# How misfit strain moves the ferroelectric transition: PbTiO₃ on SrTiO₃

Dear colleague,

a (001) ferroelectric film, held in plane by a thick cubic substrate, becomes polar along its normal at

$$T_c=\theta+\frac{4\varepsilon_0 C\,Q_{12}\,u_m}{s_{11}+s_{12}} .$$

With $Q_{12}<0$, compression ($u_m<0$) raises $T_c$. Below I derive this twice, first from the energy of the polar film and then from the dielectric response of the nonpolar one. After that I list what each route assumes and put in numbers for your stack.

## Conventions

The film's parent phase is cubic, with cell constant $a_0$ when free of stress and polarisation. The substrate has in-plane constant $a_s$, and

$$u_m=\frac{a_s-a_0}{a_0}.$$

Strains are measured from the parent cell, and tensile stress is positive. Axis 3 is the film normal, and $P$ is the polarisation along it. The compliances $s_{11}$ and $s_{12}$ are taken at constant polarisation. I write $S=s_{11}+s_{12}$. Elastic stability requires $s_{11}>0$ and $s_{11}+2s_{12}>0$, so $2S=s_{11}+(s_{11}+2s_{12})>0$.

A stress-free crystal with polarisation $P$ along axis 3 has the electrostrictive strains $u_1=u_2=Q_{12}P^2$ and $u_3=Q_{11}P^2$. Its small-field response in the nonpolar phase follows the Curie–Weiss law $P/(\varepsilon_0E)=C/(T-\theta)$, which defines $C$ and $\theta$.

The film is uniform and its top surface is free of stress. Ideal electrodes cover both faces, so a short circuit means $E=0$ inside the film.

## First derivation: the energy of the polar film

Build the film in two steps. First polarise a free crystal, at an energy cost per volume

$$f_0=\frac{T-\theta}{2\varepsilon_0C}P^2+\beta P^4+\gamma P^6 .$$

The first coefficient follows from $E=\partial f_0/\partial P$ and the Curie–Weiss law.

Then strain the crystal until it fits the substrate. It already has the in-plane strain $Q_{12}P^2$, so the elastic strain still needed along both in-plane axes is $e=u_m-Q_{12}P^2$. With $\sigma_3=0$ and $\sigma_1=\sigma_2=\sigma$, Hooke's law gives $e=S\sigma$. The elastic energy is

$$\tfrac12(\sigma_1e+\sigma_2e)=\sigma e=\frac{(u_m-Q_{12}P^2)^2}{S}.$$

Add the two energies and expand the square:

$$f=\frac{u_m^2}{S}+A P^2+B P^4+\gamma P^6,$$

$$A=\frac{T-\theta}{2\varepsilon_0C}-\frac{2Q_{12}u_m}{S},\qquad B=\beta+\frac{Q_{12}^2}{S}.$$

Take $B>0$ and $\gamma>0$. For $A\ge0$ the minimum lies at $P=0$. For $A<0$ the condition $\partial f/\partial P=0$ with $P\neq0$ reads $A+2BP^2+3\gamma P^4=0$, and its positive solution is

$$P^2=\frac{-B+\sqrt{B^2-3A\gamma}}{3\gamma}.$$

This goes to zero as $A$ rises to zero, so the transition is continuous and lies at $A=0$. Solving for the temperature,

$$T_c=\theta+2\varepsilon_0C\,\frac{2Q_{12}u_m}{S}=\theta+\frac{4\varepsilon_0CQ_{12}u_m}{s_{11}+s_{12}} .$$

## Second derivation: the response of the nonpolar film

Now start above the transition and ask how stress changes the field needed to hold a small polarisation. No elastic energy and no expansion of the polar phase's energy is needed.

Let an equal in-plane stress $\sigma$ act along axes 1 and 2, and let $u$ be the resulting in-plane strain. The potential $g(T,\sigma,P)$ per volume, with entropy density $\eta$, obeys

$$dg=-\eta\,dT-2u\,d\sigma+E\,dP .$$

The factor 2 counts the two stressed axes. Equality of the mixed derivatives of $g$ gives the Maxwell relation

$$\left(\frac{\partial E}{\partial\sigma}\right)_{P}=-2\left(\frac{\partial u}{\partial P}\right)_{\sigma}.$$

The strain is $u=S\sigma+Q_{12}P^2$, so the right-hand side equals $-4Q_{12}P$. Integrate from zero stress, where the Curie–Weiss law holds:

$$E=\frac{T-\theta}{\varepsilon_0C}P-4Q_{12}\sigma P+O(P^3).$$

The substrate fixes $u=u_m$, hence $\sigma=(u_m-Q_{12}P^2)/S$. The polarisation-dependent part of this stress enters $E$ at order $P^3$. To first order in $P$,

$$E=\left[\frac{T-\theta}{\varepsilon_0C}-\frac{4Q_{12}u_m}{S}\right]P=\frac{T-T_c}{\varepsilon_0C}\,P,$$

with the same $T_c$ as before. Above $T_c$ the slope $\partial E/\partial P$ at $P=0$ is positive and the nonpolar film is stable against $P$. Below $T_c$ the slope is negative and the film polarises at $E=0$.

This gives you a capacitance test: if $u_m$ is constant over the measured range, the inverse susceptibility of the nonpolar film, plotted against temperature, is a line parallel to that of the free crystal, displaced by $T_c-\theta$.

## Why the polarisation chooses the normal

The nonpolar film carries the stress $u_m/S$ along both in-plane axes. To order $P^2$, polarisation changes the elastic energy by minus this stress times the sum of the two in-plane electrostrictive strains. That sum is $2Q_{12}P^2$ for polarisation along the normal and $(Q_{11}+Q_{12})P^2$ for polarisation in the plane. The in-plane instability therefore lies at

$$T_\parallel=\theta+\frac{2\varepsilon_0C(Q_{11}+Q_{12})u_m}{S},\qquad T_c-T_\parallel=\frac{2\varepsilon_0C(Q_{12}-Q_{11})u_m}{S}.$$

For $Q_{11}>Q_{12}$ and $u_m<0$ the difference is positive, and the normal direction becomes unstable first on cooling. For $u_m>0$ the order is reversed.

## What each route assumes

Both routes share these premises:

- linear elasticity, with strain quadratic in polarisation;
- a Curie–Weiss law that holds at $T_c$;
- a uniform film with a stress-free top, fully strained to the substrate;
- ideal electrodes.

**The energy route** also assumes the sixth-order form of $f_0$, with $B>0$ and $\gamma>0$, and polarisation along the normal. In return it shows that the transition is continuous within this family of states, and it gives the polarisation below $T_c$.

**The response route** also assumes that a potential $g$ exists, so that the Maxwell relation holds. It needs neither $\beta$ nor $\gamma$. It locates the loss of stability, and calling that temperature the transition requires the further premise that no discontinuous transition occurs at a higher temperature.

If $u_m$ varies with temperature, both conditions still hold at the transition itself, and $T_c$ solves the formula with $u_m$ evaluated at $T_c$.

## Numbers for your stack

The lattice constants are compiled values: $a$ = 3.904 Å and $c$ = 4.152 Å for tetragonal PbTiO₃ at 300 K (Wikipedia), and $a_s$ = 3.905 Å for SrTiO₃ at room temperature (Zhang 2017), which I take as the same temperature. The other parameters are assumed, so the results belong to a model film with these lattice constants.

| Assumed parameter | Value |
|---|---|
| $\theta$ | 750 K |
| $C$ | 1.5 × 10⁵ K |
| $Q_{11}$ | 0.09 m⁴ C⁻² |
| $Q_{12}$ | −0.025 m⁴ C⁻² |
| $s_{11}$ | 8 × 10⁻¹² Pa⁻¹ |
| $s_{12}$ | -2.5 × 10⁻¹² Pa⁻¹ |
| $\beta$ | -7 × 10⁷ J m⁵ C⁻⁴ |
| $\gamma$ | 2.5 × 10⁸ J m⁹ C⁻⁶ |

The misfit needs the parent constant $a_0$, whereas the measured $a$ and $c$ belong to the polar crystal. With spontaneous polarisation $P_s$ they are $a=a_0(1+Q_{12}P_s^2)$ and $c=a_0(1+Q_{11}P_s^2)$. Eliminating $P_s^2$ gives

$$a_0=\frac{Q_{11}a-Q_{12}c}{Q_{11}-Q_{12}} .$$

The result is $a_0$ = 3.958 Å and $u_m$ = −1.34 %, a compression. I keep this misfit at all temperatures. The shift $T_c-\theta$ is then 323 K, and $T_c$ = 1070 K. The in-plane instability lies lower, at 330 K. A further misfit of −0.1 % adds 24.1 K to $T_c$.

The comparison of the normal and in-plane instabilities is drawn here for the model film, with $T_c$ and $T_\parallel$ plotted against the misfit and $\theta$, $C$, the electrostrictive coefficients and the compliances held at their values in the table. The two lines cross at zero misfit, where both temperatures equal $\theta$ = 750 K. On the compressive side, where your stack lies, $T_c$ is the higher of the two, and on the tensile side $T_\parallel$ is.

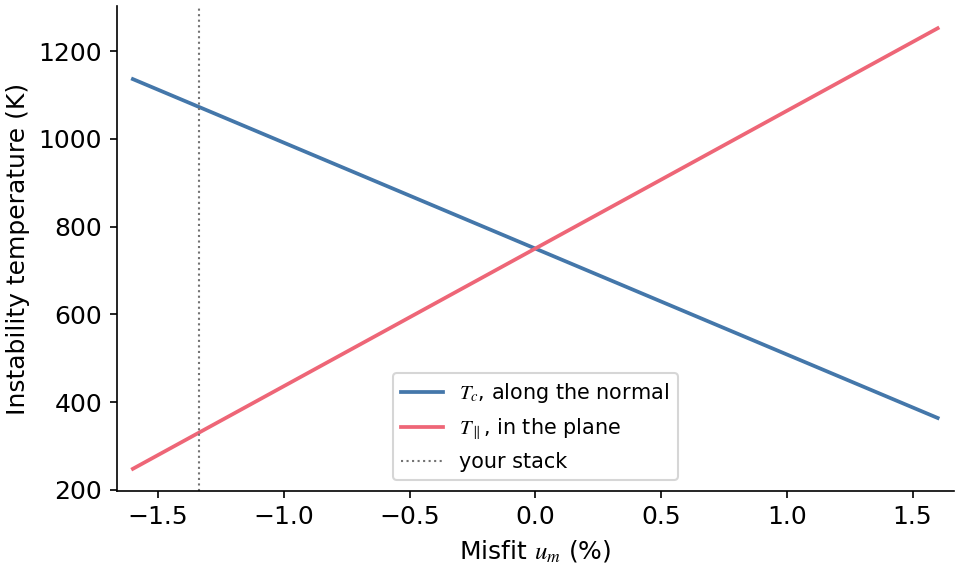

Please don't use the tetragonal $a$ as the reference. It would give a misfit of 0.0256 %, which has the opposite sign, and a shift of −6.19 K.

Take care also with the bulk temperature you compare against. With $\beta<0$, the free model crystal has a discontinuous transition. At $T_0=\theta+\varepsilon_0C\beta^2/(2\gamma)$ its energy becomes

$$f_0=\gamma P^2\left(P^2+\frac{\beta}{2\gamma}\right)^2,$$

so the polar and nonpolar states have equal energy there. This gives $T_0$ = 763 K, and the film's transition lies 310 K above it. In the film, clamping raises the quartic coefficient to $B$ = 4.36 × 10⁷ J m⁵ C⁻⁴. This is positive, so the model film's transition along the normal is continuous.

At 300 K the energy route gives the model film a polarisation of 0.753 C m⁻² along its normal.